# Initial mound spacing from the growth instability

A flat film grows while its adatoms drift, on average, uphill. Which lateral spacing do the first mounds take? This guide derives the answer from a conservation law and a surface current. At each **Predict** mark, cover the lines that follow and write down your own next step first.

## 1. Premises and conventions

Let $H(x,t)$ be the height of the film along one lateral direction $x$. The profile does not vary along the other lateral direction. The premises are:

1. **Volume is conserved.** Every deposited atom stays in the film, and the film contains no voids or overhangs. The mean deposition rate $F$ (height per time) is uniform and constant.
2. **The surface current is linear.** Slopes are small enough that the current $j$ is linear in the height profile. Here $j$ is the volume of material carried towards $+x$ per unit time and per unit width, so its unit is length squared per time.
3. **One part of the current runs uphill.** It is $\nu\,\partial_x H$ with $\nu>0$. A barrier against stepping down an edge is the assumed source of this bias.
4. **The other part smooths curvature.** It is driven by differences in chemical potential, with a positive surface stiffness and a positive mobility.
5. **The film is periodic** over a length $\ell$. At the end $\ell$ is taken to be so large that the wavenumber can be treated as continuous.

Subscripts $x$ and $t$ denote partial derivatives. A ripple of wavelength $\lambda$ has wavenumber $k=2\pi/\lambda>0$.

## 2. The smoothing current

For small slopes the part of the surface energy that depends on the profile is, per unit width,

$$E=\frac{\tilde\gamma}{2}\int H_x^2\,dx ,$$

where $\tilde\gamma>0$ is the stiffness. Raise the profile by a small periodic $\delta H$. The energy changes to first order by

$$\delta E=\tilde\gamma\int H_x\,\delta H_x\,dx=-\tilde\gamma\int H_{xx}\,\delta H\,dx .$$

The second form follows from integration by parts, since the boundary terms cancel by periodicity. An added atom brings the volume $\Omega$, so the excess chemical potential per atom is

$$\mu=-\Omega\tilde\gamma H_{xx}.$$

At a hilltop $H_{xx}<0$, and $\mu$ is positive there.

**Predict.** Material flows from high to low chemical potential. With a mobility $L>0$, which derivative of $H$ sets this current, and with which sign?

Linear response gives $-L\mu_x$, and therefore

$$-L\mu_x=L\Omega\tilde\gamma\,H_{xxx}=K H_{xxx},\qquad K=L\Omega\tilde\gamma>0 .$$

The total current is the sum of the two parts:

$$j=\nu H_x+K H_{xxx}.$$

## 3. The equation for the profile

Consider a short interval of the surface. Its volume rises by deposition and by any excess of inflow over outflow. Per unit length this reads

$$H_t=F-j_x .$$

Write $H=H_0+Ft+h$, where $H_0$ is the initial mean height. Then $h$ is the deviation from the mean height. Its average starts at zero and stays there, because the integral of $j_x$ over one period vanishes.

**Predict.** Insert the current. Which signs do the second and fourth derivatives carry?

The constant $F$ cancels against the time derivative of $Ft$. The terms $H_0$ and $Ft$ do not depend on $x$, so they drop out of the current. What remains is

$$\boxed{h_t=-\nu h_{xx}-K h_{xxxx}},\qquad \nu>0,\quad K>0 .$$

The first term has the form of a diffusion equation with a negative coefficient. At a hilltop $h_{xx}<0$, so this term raises the top further. The second term comes from the smoothing current.

## 4. One ripple at a time

The equation is linear and its coefficients do not depend on $x$. Expand the profile in Fourier modes,

$$h(x,t)=\sum_k h_k(t)\,e^{ikx},$$

where the sum runs over both signs of $k$. Two derivatives multiply a mode by $(ik)^2=-k^2$, and four derivatives multiply it by $(ik)^4=k^4$.

**Predict.** Each mode obeys an equation of its own. What is its growth rate?

Comparing the coefficients of $e^{ikx}$ gives

$$\frac{dh_k}{dt}=\sigma(k)\,h_k,\qquad \sigma(k)=\nu k^2-Kk^4 ,$$

with the solution

$$h_k(t)=h_k(0)\,e^{\sigma(k)t}.$$

The rate $\sigma$ is real, so a ripple grows or decays in place without travelling. It is also even in $k$, so positive $k$ suffices from here on. Note that $\sigma$ is the growth rate of the **amplitude**. The squared amplitude changes at the rate $2\sigma$.

## 5. Which ripples decay?

**Predict.** Factor $\sigma(k)$ and find where its sign changes.

The factored form is

$$\sigma(k)=k^2\,(\nu-Kk^2).$$

Since $k^2>0$, the sign is that of the bracket. It vanishes at $k_c=\sqrt{\nu/K}$, which corresponds to the wavelength

$$\boxed{\lambda_c=2\pi\sqrt{\frac{K}{\nu}}}.$$

There are three cases:

- For $\lambda<\lambda_c$ the wavenumber exceeds $k_c$, the bracket is negative and the ripple decays.
- For $\lambda=\lambda_c$ the two currents balance and the amplitude stays constant.
- For $\lambda>\lambda_c$ the bracket is positive and the ripple grows.

The flat film is therefore unstable, and the unstable ripples are the long ones.

## 6. Which ripple grows fastest?

The rate tends to zero as $k\to0$ and returns to zero at $k_c$. Between these points it is positive, so it has a maximum there.

**Predict.** The rate is a quadratic polynomial in $k^2$. Can you locate its maximum without differentiating?

Complete the square:

$$\sigma(k)=\frac{(\nu/2)^2}{K}-K\left(k^2-\frac{\nu}{2K}\right)^2 .$$

To check this, expand the square. It contributes $-Kk^4+\nu k^2-(\nu/2)^2/K$, and the last term cancels the constant in front.

The subtracted term is never negative, because $K>0$. It vanishes for one positive wavenumber,

$$k_m=\sqrt{\frac{\nu}{2K}} .$$

This is the maximum over all wavenumbers. The fastest growing wavelength and its amplitude growth rate are

$$\boxed{\lambda_m=2\pi\sqrt{\frac{2K}{\nu}},\qquad \sigma_m=\frac{(\nu/2)^2}{K}} .$$

Comparison with Section 5 gives $\lambda_m=\sqrt2\,\lambda_c$.

**Predict.** Suppose $K$ doubles at fixed $\nu$. What happens to the spacing and to the growth rate?

The spacing rises by the factor $\sqrt2$, and the growth rate falls to one half. If instead $\nu$ doubles at fixed $K$, the spacing shrinks by the factor $\sqrt2$ and the growth rate becomes four times as large.

The two results can also be inverted. Multiplying $\sigma_m$ by $\lambda_m^2=8\pi^2K/\nu$ gives $\sigma_m\lambda_m^2=2\pi^2\nu$. Hence

$$\nu=\frac{\sigma_m\lambda_m^2}{2\pi^2},\qquad K=\frac{\nu\lambda_m^2}{8\pi^2}=\frac{\sigma_m\lambda_m^4}{16\pi^4}.$$

Within this model, a spacing and an amplitude growth rate together determine both coefficients.

## 7. From the fastest ripple to the mound spacing

A real starting profile contains many ripples at once, so the link between $\lambda_m$ and a mound spacing needs its own argument. Define the roughness spectrum $S(k,t)=\langle|h_k(t)|^2\rangle$, where the brackets average over many equally prepared films. The **initial mound spacing** is defined here as $2\pi/k$ at the peak of $S$ as a function of $k$.

Two further premises enter:

- The initial spectrum has the same value $S_0$ for every $k$ kept in the description.
- Random arrival of atoms adds a term $\eta_k(t)$ to the equation for $h_k$. It has zero mean, is independent of the initial profile, and satisfies $\langle\eta_k(t')\eta_k^*(t'')\rangle=N\delta(t'-t'')$ with $N$ independent of $k$.

Neither $S_0$ nor $N$ is negative, and at least one of them is positive. The mode equation with noise has the solution

$$h_k(t)=e^{\sigma t}h_k(0)+\int_0^t e^{\sigma(t-t')}\eta_k(t')\,dt' .$$

Take the mean square. The cross terms vanish by independence and zero mean. The delta function reduces the double integral to a single one, and the substitution $s=t-t'$ gives

$$S(k,t)=S_0\,e^{2\sigma t}+N\int_0^t e^{2\sigma s}\,ds .$$

**Predict.** The wavenumber enters this expression through $\sigma(k)$ alone. Where is the peak?

For $t>0$ both exponentials increase with $\sigma$. The spectrum is therefore largest where $\sigma$ is largest, at $k_m$. The initial mound spacing is $\lambda_m$, whether the roughness comes from the starting surface, from the random arrival of atoms, or from both.

### How sharp is the selection?

Take $N=0$ and measure wavenumbers in units of the fastest one, $q=k/k_m$. Because $Kk_m^4=\sigma_m$, the completed square becomes

$$\sigma=\sigma_m\left[1-(1-q^2)^2\right],$$

and the spectrum relative to its peak is

$$\frac{S(k,t)}{S(k_m,t)}=\exp\left[-2\sigma_m t\,(1-q^2)^2\right].$$

**Predict.** At which wavelengths has the spectrum fallen to half its peak?

Setting the exponential to one half gives $(1-q^2)^2=r^2$ with

$$r=\sqrt{\frac{\ln 2}{2\sigma_m t}} .$$

For $r<1$ there are two positive solutions, $q=\sqrt{1\pm r}$. The half-height wavelengths are

$$\lambda_\pm=\frac{\lambda_m}{\sqrt{1\pm r}} .$$

As $t$ increases, $r$ falls and both wavelengths approach $\lambda_m$. Within the linear model the peak stays in place while the band around it narrows.

## 8. Numerical illustration: a model for GaAs(001) homoepitaxy

Take a model film in the setting of GaAs(001) homoepitaxy with micrometre mounds. Its coefficients are assumed: $\nu=$ 20 nm²/s and $K/\nu=$ 20000 nm². The results therefore belong to the model and are not measured properties of GaAs. The film grows at $F=$ 0.25 nm/s for 8000 s, which deposits a mean thickness of 2000 nm. Arrival noise is set to zero.

**Predict.** Estimate $\sqrt{2K/\nu}$ and multiply by $2\pi$ before reading on.

The square root is 200 nm, so the initial mound spacing is

$\lambda_m=$ 1257 nm.

The limit below which ripples decay is $\lambda_c=$ 889 nm. The largest amplitude growth rate is $\sigma_m=$ 2.50 × 10⁻⁴ s⁻¹. The amplitude of the fastest ripple thus grows by the factor $e$ in 4000 s, during which 1000 nm of film is deposited.

Compare three ripples over the whole growth time:

| Wavelength (nm) | Growth rate (s⁻¹) | Final amplitude / initial amplitude |
|---|---|---|
| 600 | −0.00262 | 8.08 × 10⁻¹⁰ |
| $\lambda_m$ | 2.50 × 10⁻⁴ | 7.39 |
| 2500 | 1.10 × 10⁻⁴ | 2.42 |

The first ripple lies below $\lambda_c$ and decays. The third grows, but more slowly than the second.

Let the fastest ripple start with an assumed amplitude of 0.1 nm. It ends with an amplitude of 0.739 nm and a steepest slope of $k_m$ times this amplitude, which is 0.00369. The calculation takes the linear current law as valid up to this slope.

For an initially flat spectrum, $r=$ 0.416 at the end of growth. The half-height band then extends from 1056 nm to 1645 nm, with its peak at the mound spacing of 1257 nm.

The spectra after 2000 s and 4000 s are compared here with the one at the end of growth, after 8000 s, each divided by its own peak value. All three start from a flat spectrum without arrival noise, with $\nu=$ 20 nm²/s and $K/\nu=$ 20000 nm². The peak stays at $\lambda_m$ while the band above half height narrows, mostly from the side of the long wavelengths.

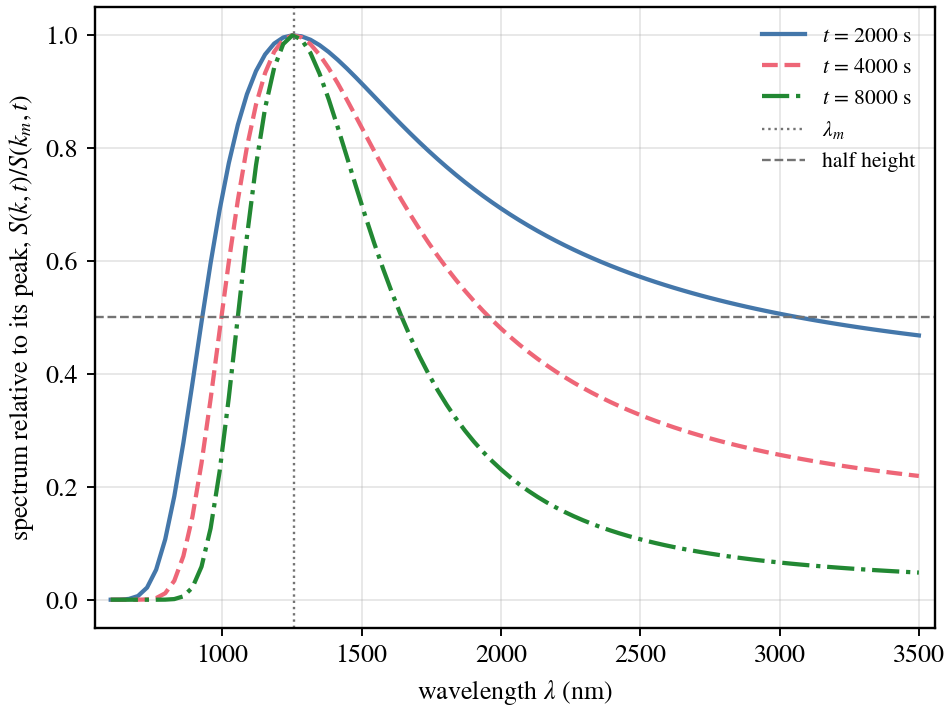

